# Appendix: Limits and scaling of drift-layer breakdown for a power-law ionisation coefficient

## Premises and conventions

A planar one-sided abrupt junction has uniform doping $N$ on its lightly doped side. The depletion approximation holds, and the heavily doped side carries no voltage. Fields are magnitudes, $x$ runs from the junction into the drift layer, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the permittivity component along the junction normal. The symbol $V_B$ denotes the total potential drop at breakdown, so the applied reverse voltage is smaller by the built-in potential.

Electrons and holes share the local effective coefficient $\alpha_{\rm eff}=AE^n$ with $n>1$, and breakdown is defined by $\int\alpha_{\rm eff}\,dx=1$. In the on-state the carrier density equals $N$ and the mobility $\mu$ is constant. The specific resistance $R$ counts the drift layer alone.

With $G=qN/\varepsilon$, the field in a sufficiently thick layer is $E=E_c-Gx$, which vanishes at $W=E_c/G$. The ionisation integral is

$$\int_0^W A(E_c-Gx)^n dx=\frac{A E_c^{n+1}}{(n+1)G}=1 .$$

Hence

$$E_c=\left[\frac{(n+1)qN}{A\varepsilon}\right]^{1/(n+1)},\qquad V_B=\frac{E_cW}{2}=\frac{(n+1)^{2/(n+1)}}{2}A^{-2/(n+1)}\left(\frac{\varepsilon}{qN}\right)^{(n-1)/(n+1)} .$$

## Dimensional analysis

Voltage and length serve as independent dimensions. Then $G$ has dimension voltage/length², and $A$ has dimension length$^{\,n-1}$/voltage$^{\,n}$. They form one length and one voltage,

$$\ell_*=(AG^n)^{-1/(n+1)},\qquad V_*=G\ell_*^2 .$$

Without a further length, $V_B/V_*$ and $W/\ell_*$ are pure numbers that depend on $n$. This fixes the exponents of $N$, $\varepsilon$ and $A$; the integral supplies the prefactors. A drift layer of finite thickness $L$ adds one group, $\lambda=L/W$, where $W$ is the unrestricted depletion width at the same $N$.

Elimination of $N$ gives the design rules at prescribed $V_B$:

$$W=\left[\frac{A(2V_B)^n}{n+1}\right]^{1/(n-1)},\quad N=\frac{2\varepsilon V_B}{qW^2},\quad R_0=\frac{W}{q\mu N}=\frac{W^3}{2\mu\varepsilon V_B}\propto\frac{A^{3/(n-1)}V_B^{(2n+1)/(n-1)}}{\mu\varepsilon}.$$

For $n=7$ these read $E_c\propto N^{1/8}$, $V_B\propto N^{-3/4}$, $W\propto V_B^{7/6}$ and $R_0\propto V_B^{5/2}$. As long as $L=W$ follows the voltage, each is a single power law without a crossover.

## The silicon reference junction

The reference has $V_B=$ 600 V and $n=7$. Its assumed Fulop coefficient is $A=$ 1.8 × 10⁻³⁵ cm⁶ V⁻⁷, for $\alpha_{\rm eff}$ in cm⁻¹ and $E$ in V/cm. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute), and the assumed mobility is 1400 cm² V⁻¹ s⁻¹. The model gives:

| Quantity | Value |
|---|---|
| Depletion width $W$ | 44.8 µm |
| Peak field $E_c$ | 2.68 × 10⁵ V/cm |
| Doping $N$ | 3.87 × 10¹⁴ cm⁻³ |
| Specific resistance $R_0$ | 0.0516 Ω cm² |

## Thickness and doping: two regimes

Let a heavily doped layer end the drift region at $L<W$. The field falls from $E_m$ to $E_L=E_m-GL>0$, and

$$\frac{A}{(n+1)G}\left(E_m^{n+1}-E_L^{n+1}\right)=1,\qquad V=\frac{(E_m+E_L)L}{2}.$$

In the scaled variables $e=E_m/E_c$ and $v=V/V_B$ this becomes

$$e^{n+1}-(e-\lambda)^{n+1}=1,\qquad v=\lambda(2e-\lambda).$$

**Thin or lightly doped layer.** As $N\to0$ at fixed $L$, the field tends to the uniform value $E_u=(AL)^{-1/n}$, and the voltage tends to $V_u=E_uL=A^{-1/n}L^{(n-1)/n}$. Permittivity and doping drop out. For the correction, write the field as $\bar E+GLt$ with $-1/2\le t\le1/2$. The linear term averages to zero and $\langle t^2\rangle=1/12$, so

$$AL\bar E^n\left[1+\frac{n(n-1)}{24}\left(\frac{GL}{\bar E}\right)^2+\dots\right]=1,$$

$$V=V_u\left[1-\frac{n-1}{24}\left(\frac{qNL}{\varepsilon E_u}\right)^2+\dots\right].$$

The doping therefore enters at second order. For $n=7$ the coefficient is $1/4$.

**Nearly full depletion width.** Put $\lambda=1-u$ with $0<u\ll1$. The end field is $E_L\simeq uE_c$, and the peak field changes by a relative amount of order $u^{n+1}$. Thus

$$V=V_B\left[1-u^2+O(u^{n+1})\right].$$

For $\lambda\ge1$ the voltage stays at $V_B$, while the resistance at fixed $N$ grows as $R/R_0=\lambda$.

**Crossover.** The thin-layer law in scaled form is $v_u=2\lambda[(n+1)\lambda]^{-1/n}$. It meets the thick-layer law $v=1$ at

$$\lambda_\times=(n+1)^{1/(n-1)}\,2^{-n/(n-1)},$$

which is $2^{-2/3}$ for $n=7$. At the reference doping this corresponds to $L=$ 28.2 µm. The full condition gives $v=$ 0.863 there, below the common value 1 of the two asymptotes.

$\lambda=L/W$ is varied in the figure through the thickness $L$, with $N$, $A$ and $\varepsilon$ held fixed and $n=7$, and the scaled breakdown voltage $v=V/V_B$ is plotted. The full result follows the thin-layer law at small $\lambda$, passes below both asymptotes around their crossing at $\lambda_\times=$ 0.630, and stays at $v=1$ from $\lambda=1$ onwards.

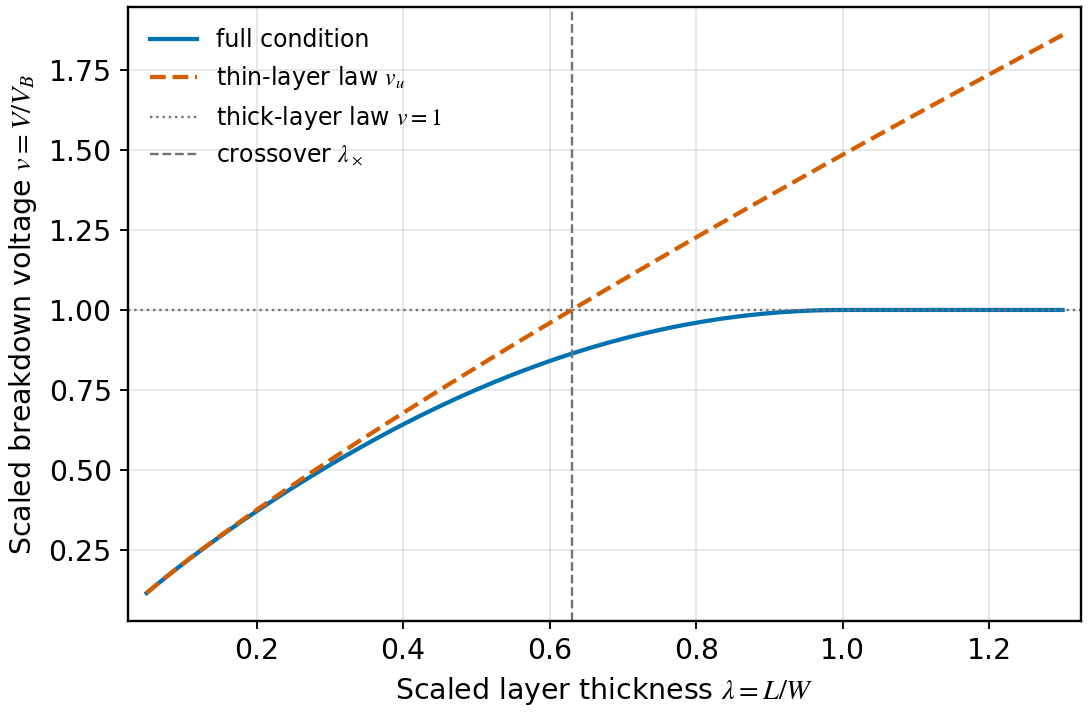

At fixed $L$ the same crossover can be read as a doping. Depletion just reaches the end of the layer at

$$N_{\rm pt}=\frac{\varepsilon}{qL}\left(\frac{n+1}{AL}\right)^{1/n}.$$

Since $W\propto N^{-n/(n+1)}$, the asymptotes cross at $N_\times=\lambda_\times^{(n+1)/n}N_{\rm pt}$. For $n=7$ the factor is $2^{-16/21}$. If $L$ equals the reference width, $N_\times=$ 2.28 × 10¹⁴ cm⁻³. In the limit $N\to0$ this layer reaches $2^{4/7}V_B=$ 892 V.

## Coefficient and permittivity: one sensitivity

Define $s_A=-\partial\ln V/\partial\ln A$ at fixed $N$, $L$ and $\varepsilon$, and let $r=E_L/E_m$. Since $dV=L\,dE_m$, differentiation of the breakdown condition gives

$$s_A=\frac{2}{n+1}\,\frac{1-r^{n+1}}{(1+r)(1-r^n)}.$$

With $r=e^{-2y}$ (here $e$ is the base of natural logarithms) this is

$$s_A=\frac{1+\tanh y\,\coth(ny)}{n+1}.$$

Its limits are:

- **Triangular field**, $r\to0$: $s_A=\frac{2}{n+1}(1-r+\dots)$ for $n\ge2$.
- **Uniform field**, $y\to0$: $s_A=\frac1n\left[1+\frac{(n-1)y^2}{3}+\dots\right]$.

Dimensional analysis fixes the other sensitivities. Multiplying all voltages by $c$ sends $A\to c^{-n}A$ and $G\to cG$. Multiplying all lengths by $b$ sends $A\to b^{n-1}A$, $G\to b^{-2}G$ and $L\to bL$. These two changes of scale require

$$\frac{\partial\ln V}{\partial\ln\varepsilon}=ns_A-1,\qquad \frac{\partial\ln V}{\partial\ln L}=2-(n+1)s_A .$$

The table keeps $N$ at its reference value and varies $L$, with $n=7$.

| $r=E_L/E_m$ | $L$ (µm) | $V$ (V) | $s_A$ | $\partial\ln V/\partial\ln\varepsilon$ |
|---|---|---|---|---|
| 0 | 44.8 | 600 | 0.250 | 0.750 |
| 1/4 | 33.6 | 563 | 0.200 | 0.400 |
| 1/2 | 22.4 | 450 | 0.167 | 0.171 |
| 3/4 | 11.3 | 270 | 0.148 | 0.0385 |

## Two crystal directions

Let two directions share $n$ and have the ratios $\rho=A_1/A_2$, $\kappa=\varepsilon_1/\varepsilon_2$ and $m=\mu_1/\mu_2$, each taken along the respective junction normal. At equal doping, with both layers at least as thick as their depletion widths,

$$\frac{V_1}{V_2}=\kappa^{(n-1)/(n+1)}\rho^{-2/(n+1)}\;\longrightarrow\;\kappa^{3/4}\rho^{-1/4}\quad(n=7).$$

In the uniform-field limit at equal thickness, the ratio is $\rho^{-1/n}$, or $\rho^{-1/7}$, without a permittivity factor. The direction dependence thus belongs to the junction design as well as to the coefficient.

For a weak contrast at $\kappa=1$, with $s=2/(n+1)$ or $s=1/n$ in the respective limit,

$$\rho^{-s}=1-s(\rho-1)+\frac{s(s+1)}2(\rho-1)^2+\dots$$

In the thick regime, the permittivity and ionisation contrasts cancel at $\kappa=\rho^{2/(n-1)}$. For $\rho>1$, a larger $\kappa$ gives direction 1 the higher voltage.

At equal voltage rating, with $L=W$ in each direction, the resistance ratio is

$$\frac{R_1}{R_2}=\frac{\rho^{3/(n-1)}}{\kappa m}.$$

As a model example, direction 2 is the reference, and direction 1 has an assumed ratio $\rho=$ 2 with $\kappa=m=1$. At the reference doping its breakdown voltage is 505 V. The voltage ratio is 0.841 in the thick regime and 0.906 in the uniform-field limit. Redesign for the full 600 V multiplies the width by 1.12, the doping by 0.794 and the resistance by 1.41.

## Field shape at fixed voltage

A shorter layer can also lower the resistance at prescribed $V_B$. Let $\eta=1-r=GL/E_m$, with $0<\eta\le1$, and

$$g(\eta)=\int_0^1(1-\eta t)^n dt=\frac{1-(1-\eta)^{n+1}}{(n+1)\eta}.$$

From $V_B=E_mL(1-\eta/2)$ and $AE_m^nLg=1$ follow

$$L=\left[\frac{AV_B^n\,g}{(1-\eta/2)^n}\right]^{1/(n-1)},\qquad R=\frac{L^3(1-\eta/2)}{\mu\varepsilon V_B\,\eta}.$$

At fixed $\eta$ the voltage exponent of $R$ remains $(2n+1)/(n-1)$; the field shape changes the prefactor. The two ends behave as follows.

- **Small $\eta$:** the first-order terms in $L$ cancel. With $L_u=(AV_B^n)^{1/(n-1)}$,
$$R=\frac{L_u^3}{\mu\varepsilon V_B}\,\frac{1}{\eta}\left(1-\frac{\eta}{2}+\dots\right).$$
The resistance diverges because the doping vanishes.
- **$\eta$ near 1:** the logarithmic slope of $R$ at $\eta=1$ is 1, hence $R=R_0[1-(1-\eta)+\dots]$. A slight truncation of the triangular field lowers the resistance.

A minimum lies between these ends. The stationarity condition is

$$\frac{2n+1}{2(n-1)(1-\eta/2)}-\frac{n+2}{(n-1)\eta}+\frac{3(n+1)}{n-1}\,\frac{(1-\eta)^n}{1-(1-\eta)^{n+1}}=0 .$$

Dropping the last term gives $\eta_{\rm opt}\simeq 2(n+2)/[3(n+1)]$, or $3/4$ for $n=7$. Minimisation with all terms gives 0.7499. The optimised reference layer has $L=$ 36.2 µm, $N=$ 3.55 × 10¹⁴ cm⁻³ and $R=$ 0.0455 Ω cm², so $R/R_0=$ 0.881.

## The exponent

To vary $n$ with fixed dimensional data, write $A=1/(\ell E_0^n)$, hold $\ell$ and $E_0$ fixed, and set $\beta=\ell qN/(\varepsilon E_0)$. For the unrestricted junction,

$$\frac{E_c}{E_0}=[(n+1)\beta]^{1/(n+1)},\qquad \frac{V_B}{\ell E_0}=\frac{[(n+1)\beta]^{2/(n+1)}}{2\beta}.$$

**Large $n$.** Expansion of the exponential form gives

$$E_c=E_0\left[1+\frac{\ln[(n+1)\beta]}{n+1}+\dots\right].$$

The limit is a doping-independent critical field, with $V_B\propto\varepsilon/N$ and $R_0\propto V_B^2$. The crossover scale is $|\ln[(n+1)\beta]|=n+1$.

**$n\to1$.** The ionisation integral becomes $A\int E\,dx=AV$, so breakdown occurs at $V=1/A=\ell E_0$ for any field shape. The leading correction is

$$V_B=\ell E_0\left[1+\frac{n-1}{2}\left(1-\ln 2\beta\right)+\dots\right],$$

which reaches order one at $n-1=2/|1-\ln2\beta|$ when the denominator is nonzero. Doping then loses its hold on the voltage, and the resistance exponent diverges.

Both limits appear in

$$\frac{2n+1}{n-1}=2+\frac{3}{n-1}.$$

The two terms are equal at $n=5/2$. The value $n=7$ lies on the large-$n$ side: the constant-field exponent 2 is raised by $1/2$ to $5/2$.